The yellow dot at $S=80$ does lie lowest, just beyond the −2.5 eV contour, but that doesn't make it the best step along the path. It is about 90 u$^{1/2}$ pm from the origin in a straight line, so no path of length 80 could reach it. For the yellow curve, $S$ is the expansion parameter, not the distance travelled. The target is the black dot with the same $S$, and panel (b) shows which approximation ends nearer to it.

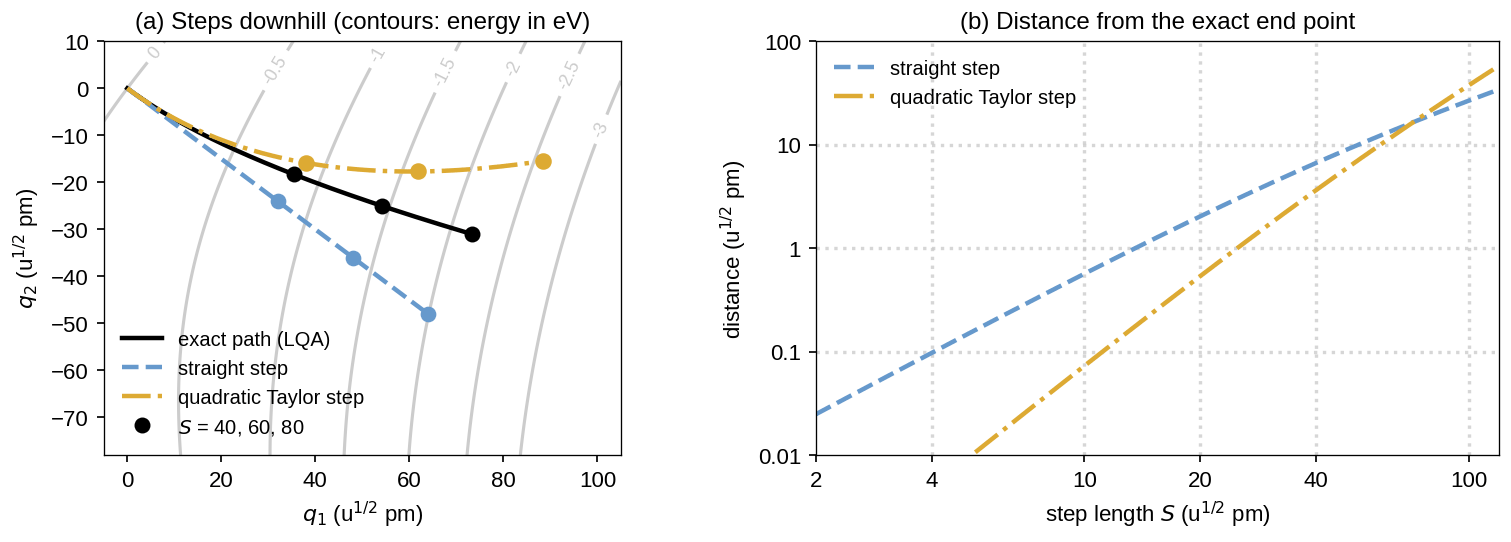

That overshooting dot is still useful: it gives you the path's radius of curvature at the start, $R$, which isn't plotted. The two approximate steps are

$$\Delta\mathbf q_{\rm blue}=\mathbf vS,\qquad \Delta\mathbf q_{\rm yellow}=\mathbf vS+\tfrac12\boldsymbol\kappa S^2,$$

where $\mathbf v$ is the initial unit tangent and $\boldsymbol\kappa$ the initial curvature vector, with $|\boldsymbol\kappa|=1/R$. Subtract them, and the separation of blue and yellow dots at equal $S$ is exactly $S^2/(2R)$, however poor both steps are.

In panel (a), the outermost pair is separated by about 24 horizontally and 32 vertically, hence by 40 u$^{1/2}$ pm. So

$$R\approx\frac{80^2}{2\times40}=80\ \mathrm{u^{1/2}\,pm}.$$

The large step helps here, because the separation is easy to measure.

You can check this against the black path without using yellow at all. In panel (b), read the blue curve where it meets the vertical grid line at $S=4$, call that distance $d$, and work out $S^2/(2d)$. This time the step has to be short. The same sum with the blue–black distance at $S=80$ gives roughly twice the radius, because the black path straightens as it descends and no longer has its initial curvature.

Black can serve as the exact reference because this two-coordinate model surface is purely quadratic, where the local quadratic approximation (LQA) has no truncation error. On a real molecular surface, the blue–yellow construction still gives the initial $R$, provided the gradient and Hessian there are the true ones, but the LQA end point would carry an error of its own.